## Residual forces and the flexural branch of monolayer MoS₂

**Student:** Take a MoS₂ monolayer whose in-plane stress vanishes while a small force remains on each sulfur atom. Its flexural branch should obey $\rho\omega^2=\sigma q^2+Dq^4$, with $\rho$ the mass per area, $\sigma$ the tension and $D$ the bending rigidity. At $\sigma=0$ the frequency should then be quadratic in the wave number $q$. The dynamical matrix is made of second derivatives of the energy, so why should a first derivative matter?

**Lecturer:** Because rotational invariance ties the second derivatives to the first, and that law assumes zero forces. We will derive it with the forces kept. Let the sheet be periodic in $x$ and $y$, with cell area $A$. Take its Born–Oppenheimer energy $E$ to be a sum of smooth site terms of finite range, each unchanged by rigid translations and rotations. For displacements $\mathbf u_i$ from the positions $\mathbf X_i$, the forces and force constants are

$$f_{ia}=-\frac{\partial E}{\partial u_{ia}},\qquad \Phi_{ia,jb}=\frac{\partial^2E}{\partial u_{ia}\,\partial u_{jb}}.$$

Write $\mathbf r=\mathbf X_j-\mathbf X_i$ for the vector from the first atom of a force constant to the second. Sums over $\kappa$ cover one cell, sums over $j$ cover all atoms, and repeated Cartesian indices $a,b,c,d$ are summed.

Model the monolayer as a triangular lattice of symmetry $D_{3h}$, with one Mo atom at $z=0$ and two S atoms above one another at $z=\pm h$. A threefold axis passes through every atom and removes the in-plane forces. The mirror $z\to-z$ removes the force on Mo and makes the sulfur forces opposite. One number remains, the force $f$ along $+z$ on the upper sulfur atom. Positive $f$ means that the layer tends to thicken.

**Student:** Atoms under a force do not stay where they are. What does a frequency mean at such a geometry?

**Lecturer:** Hold each atom with a constant external force $-\mathbf f_i$. Its potential is linear in the displacements and adds nothing to $\Phi$. The eigenvalues $\omega^2$ of the dynamical matrix built from $\Phi$ are then the squared frequencies of the held sheet.

### Where zero forces enter

**Student:** Then show me the step that needs $f=0$.

**Lecturer:** A translation changes no force, so $\sum_j\Phi_{ia,jb}=0$ at any geometry. Now rotate the sheet slightly about atom $i$, with $u_{jb}=\Omega_{bc}r_c$ and $\Omega$ antisymmetric. The force on that atom turns with the sheet:

$$-\sum_j\Phi_{ia,jb}\,\Omega_{bc}r_c=\Omega_{ac}f_{ic}.$$

Since this holds for every antisymmetric $\Omega$,

$$\sum_j\left(\Phi_{ia,jb}\,r_c-\Phi_{ia,jc}\,r_b\right)=\delta_{ac}f_{ib}-\delta_{ab}f_{ic}.\tag{1}$$

At zero forces the right side vanishes, which is the rotational sum rule. That is the first place where the assumption enters.

**Student:** But the Huang conditions concern stress, and I have set the stress to zero. They should survive.

**Lecturer:** You have set the in-plane stress to zero. To see what the conditions require, define the brackets

$$[ab,cd]=-\frac1{2A}\sum_{\kappa,j}\Phi_{\kappa a,jb}\,r_cr_d,$$

which are symmetric in $a,b$ and in $c,d$. Deform all positions homogeneously, $u_a=H_{ac}X_c$. By rotational invariance, the energy change per reference area depends on $H$ through the Green strain $\eta$. To second order in $\eta$,

$$W=S_{cd}\,\eta_{cd}+\tfrac12C_{acbd}\,\eta_{ac}\eta_{bd},\qquad \eta=\tfrac12\left(H+H^{\mathsf T}+H^{\mathsf T}H\right).\tag{2}$$

Here $S$ is the stress, positive in tension, and $C$ is the clamped-ion elastic tensor. Both are forces per length.

Choose $\mathbf u=\mathbf e\,(\mathbf n\cdot\mathbf X)$ with constant vectors $\mathbf e$ and $\mathbf n$. The translation rule turns the second-order energy into $-\tfrac14\sum_{i,j}e_a\Phi_{ia,jb}e_b\,(\mathbf n\cdot\mathbf r)^2$, which per area is $\tfrac12[ab,cd]\,e_ae_bn_cn_d$. Comparison with (2) at $H_{ac}=e_an_c$ gives

$$[ab,cd]=\tfrac12\left(C_{acbd}+C_{adbc}\right)+\delta_{ab}S_{cd}.\tag{3}$$

The elastic part is unchanged when the pairs $ab$ and $cd$ are exchanged. Therefore

$$[ab,cd]-[cd,ab]=\delta_{ab}S_{cd}-\delta_{cd}S_{ab},\tag{4}$$

and at zero stress we obtain the Huang conditions $[ab,cd]=[cd,ab]$. In our sheet symmetry makes $S$ diagonal, with $S_{xx}=S_{yy}=\sigma$. The remaining component is $S_{zz}$, which I call $\tau$.

**Student:** There is no lattice vector along $z$. How can there be a stress in that direction?

**Lecturer:** Multiply every height by $1+\varepsilon$. To first order the energy of a cell changes by $-\varepsilon\sum_\kappa f_{\kappa z}z_\kappa$, and by (2) this equals $A\tau\varepsilon$. So

$$\tau=-\frac1A\sum_\kappa f_{\kappa z}z_\kappa=-\frac{2fh}{A}.\tag{5}$$

The normal stress is the first moment of the forces. This is the second place where the assumption enters: $\sigma=0$ implies the Huang conditions for this sheet when $f=0$ as well.

### The first correction

**Student:** Then I can read off the answer. Equation (4) gives $[zz,xx]-[xx,zz]=\sigma-\tau$. That difference is the tension when the forces vanish, so the corrected coefficient of $q^2$ must be $\sigma-\tau$.

**Lecturer:** That has the wrong sign, because it leaves out the change in (1). We need the motion inside the cell.

The flexural branch is odd under the mirror $z\to-z$. A cell has four odd coordinates: a common vertical displacement $w$, a vertical motion of Mo against the sulfur pair, and opposite shifts of the two sulfur atoms along $x$ or along $y$. Write the shift along $x$ as $u_x=\theta z$. I assume that the three internal coordinates have positive stiffness at $q=0$.

For a long wave along $x$, let $p=\partial w/\partial x$ be the slope. The threefold axis and the vertical mirror planes forbid a bilinear coupling of $p$ to the relative vertical motion or to the shift along $y$. To order $q^2$ the harmonic energy per area is therefore

$$W=\tfrac12Pp^2+Bp\theta+\tfrac12Q\theta^2,$$

with

$$P=[zz,xx],\qquad Q=[xx,zz],\qquad B=\frac1A\sum_{\kappa,j}z_\kappa\,\Phi_{\kappa x,jz}\,r_x.$$

To find $B$, put $a=c=x$ and $b=z$ in (1):

$$\sum_j\Phi_{\kappa x,jz}\,r_x=\sum_j\Phi_{\kappa x,jx}\,r_z+f_{\kappa z}.$$

Multiply by $z_\kappa/A$ and sum over the cell. In the first term on the right, symmetrizing in the two atoms replaces $z_\kappa r_z$ by $-r_z^2/2$, which produces $Q$. The second term gives $-\tau$ by (5). Together with (4) we have

$$B=Q-\tau,\qquad P=Q+\sigma-\tau.\tag{6}$$

**Student:** You are about to minimize over $\theta$. But the sulfur atoms have mass, and this is a vibration.

**Lecturer:** The shift $\theta$ is of order $qw$, so its kinetic energy carries two more powers of $q$ than $\tfrac12\rho\dot w^2$. It cannot change the leading coefficient. We may set $\theta=-Bp/Q$, which leaves $W=\tfrac12\sigma_{\rm eff}\,p^2$ with

$$\sigma_{\rm eff}=P-\frac{B^2}{Q}=\sigma+\tau-\frac{\tau^2}{Q}.\tag{7}$$

Among the odd modes the flexural eigenvalue is isolated at $q=0$, and the finite range of $\Phi$ makes it analytic in $q$. Because $\Phi$ is real, it is also even in $q$. Hence

$$\rho\omega^2=\sigma_{\rm eff}\,q^2+Dq^4+O(q^6),\tag{8}$$

where $D$ is defined as the coefficient of $q^4$ and is assumed positive.

At zero forces the rotational sum rule gives $B=Q$, so the internal shift subtracts $Q$ from $P$. What is left is $P-Q=\sigma$, and the Huang condition makes it vanish at zero stress. The two conditions together cancel the $q^2$ term and give $\omega=\sqrt{D/\rho}\,q^2$.

With forces, the violated Huang condition contributes your $-\tau$, and the violated sum rule contributes $2\tau-\tau^2/Q$. The first correction is their sum to first order, $+\tau=-2fh/A$.

**Student:** The sign now rests on a factor of two. Can you get it without the brackets?

**Lecturer:** Put $H_{zx}=p$ and $H_{xz}=\theta$ directly into (2). The strains are $\eta_{xx}=p^2/2$, $\eta_{zz}=\theta^2/2$ and $\eta_{xz}=(p+\theta)/2$. To second order,

$$W=\tfrac12\sigma p^2+\tfrac12\tau\theta^2+\tfrac12G(p+\theta)^2,$$

where $G=C_{xzxz}$ is the internal shear stiffness of the layer. Equation (3) gives $Q=G+\tau$, so this reproduces (6).

The choice $\theta=-p$ removes the shear and is a rotation to first order in $p$. However, it also stretches every length in the $xz$ plane by the factor $\sqrt{1+p^2}$. The sheet is stretched equally along its length and across its thickness, so the work is $\tfrac12(\sigma+\tau)p^2$ and the two stresses add.

**Student:** Suppose I leave the forces and choose a geometry at which the Huang conditions hold. Is the branch quadratic then?

**Lecturer:** No. By (4) they hold when the stress is isotropic, $\sigma=\tau$. Equation (7) then gives $\sigma_{\rm eff}=2\tau$ to first order, twice the coefficient at $\sigma=0$ for the same force. Conversely, $\sigma=-\tau$ cancels the $q^2$ term to first order while both conditions are violated. A quadratic branch therefore does not prove that the geometry is relaxed.

### The size in monolayer MoS₂

**Student:** Return to $\sigma=0$. What does the correction do to the spectrum?

**Lecturer:** To leading order, $\rho\omega^2=\tau q^2+Dq^4$. The two terms have equal magnitude at

$$q_c=\sqrt{|\tau|/D}.$$

For outward forces, $f>0$, the stress $\tau$ is negative and the frequency is imaginary for $0<q<q_c$. The minimum of $\omega^2$ lies at $q_c/\sqrt2$, where

$$|\omega|_{\max}=\frac{|\tau|}{2\sqrt{\rho D}}.$$

For inward forces the branch is stable but starts linearly, with speed $v=\sqrt{\tau/\rho}$, and turns quadratic beyond $q_c$.

For the model monolayer I adopt the compiled lattice constant of bulk 2H-MoS₂, $a_0$ = 3.16 Å (listed in arXiv:1605.07067). The cell area is $A=\sqrt3\,a_0^2/2$ = 8.65 Å². Masses of 95.95 amu for Mo and 32.06 amu for S give $\rho$ = 3.07 × 10⁻⁶ kg/m². I assume a sulfur height $h$ = 1.6 Å, a rigidity $D$ = 10 eV and a shear stiffness $G$ = 80 N/m, so the following results belong to this model. The last column refers to an inward force of the same magnitude.

| $f$ (meV/Å) | $-\tau$ (N/m) | $2\pi/q_c$ (nm) | Largest imaginary frequency, $\lvert\omega\rvert_{\max}/2\pi$ (GHz) | $v$ (m/s) |
|---|---|---|---|---|
| 0.1 | 5.93 × 10⁻⁴ | 327 | 0.0213 | 13.9 |
| 1 | 0.00593 | 103 | 0.213 | 43.9 |
| 10 | 0.0593 | 32.7 | 2.13 | 139 |

The imaginary frequency falls in proportion to $f$, while the width of the unstable interval falls as $\sqrt f$. Halving that interval takes a force four times smaller.

The wave number $q$ runs along the horizontal axis of the plot, which shows the frequency from $\rho\omega^2=\tau q^2+Dq^4$ at $\sigma=0$, $h$ = 1.6 Å and $D$ = 10 eV, with imaginary values drawn as negative. The force-free branch is a parabola, while an inward force of 10 meV/Å makes it start linearly. An outward force of the same size makes it imaginary up to $q_c$ = 0.192 nm⁻¹, and reducing that force to 2.5 meV/Å leaves a dip half as wide and a quarter as deep.

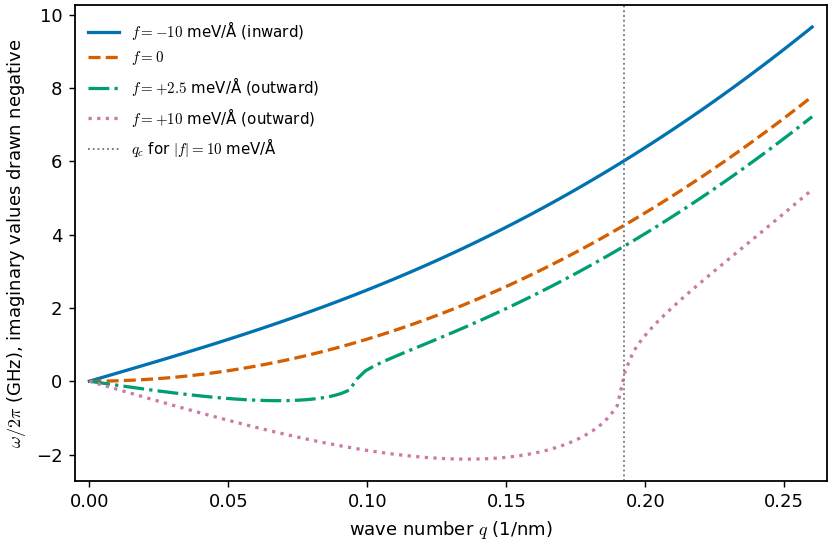

**Student:** You dropped $\tau^2/Q$, you ignored any dependence of $D$ on the force, and you stopped at $q^4$. Is that consistent?

**Lecturer:** Near $q_c$ we have $q^2\propto|f|$, so both retained terms of $\rho\omega^2$ are of order $f^2$. The term $\tau^2q^2/Q$ is of order $f^3$. So is a shift of $D$ linear in $f$, multiplied by $q^4$, and so is the $q^6$ term. The table is thus the leading order in $f$. For the first of these omissions, (7) gives the size relative to the retained correction: $|\tau|/Q$ = 7.42 × 10⁻⁴ in the last row.

**Student:** How does the correction compare with an error in the lattice constant, which acts through $\sigma$?

**Lecturer:** Give the model sheet the in-plane stiffness $Y=C_{11}c_0/2$, which assigns it half the height of the bulk cell. The compiled bulk values are $C_{11}$ = 238 GPa (Guerrero 2021) and $c_0$ = 12.294 Å (arXiv:1605.07067), so $Y$ = 146 N/m. A force-free sheet strained by $\varepsilon$ along $x$, at fixed width, then carries the tension $Y\varepsilon$ along the wave. An outward force of 10 meV/Å produces the same $q^2$ term as a compression of 0.0405 percent.

**Student:** Then how small must the force be before I can use the quadratic law?

**Lecturer:** That depends on the wavelength $\lambda=2\pi/q$. The magnitude of the correction relative to the bending term is

$$\frac{|\tau|}{Dq^2}=\frac{|f|\,h\,\lambda^2}{2\pi^2AD}.$$

For a force of 10 meV/Å it is 9.37 percent at a wavelength of 10 nm. Keeping it below 1 percent at 100 nm requires $|f|$ below 0.0107 meV/Å. At any fixed nonzero force the ratio grows as $\lambda^2$, so in the tension-free sheet the force term dominates the bending term at wavelengths beyond $2\pi/q_c$.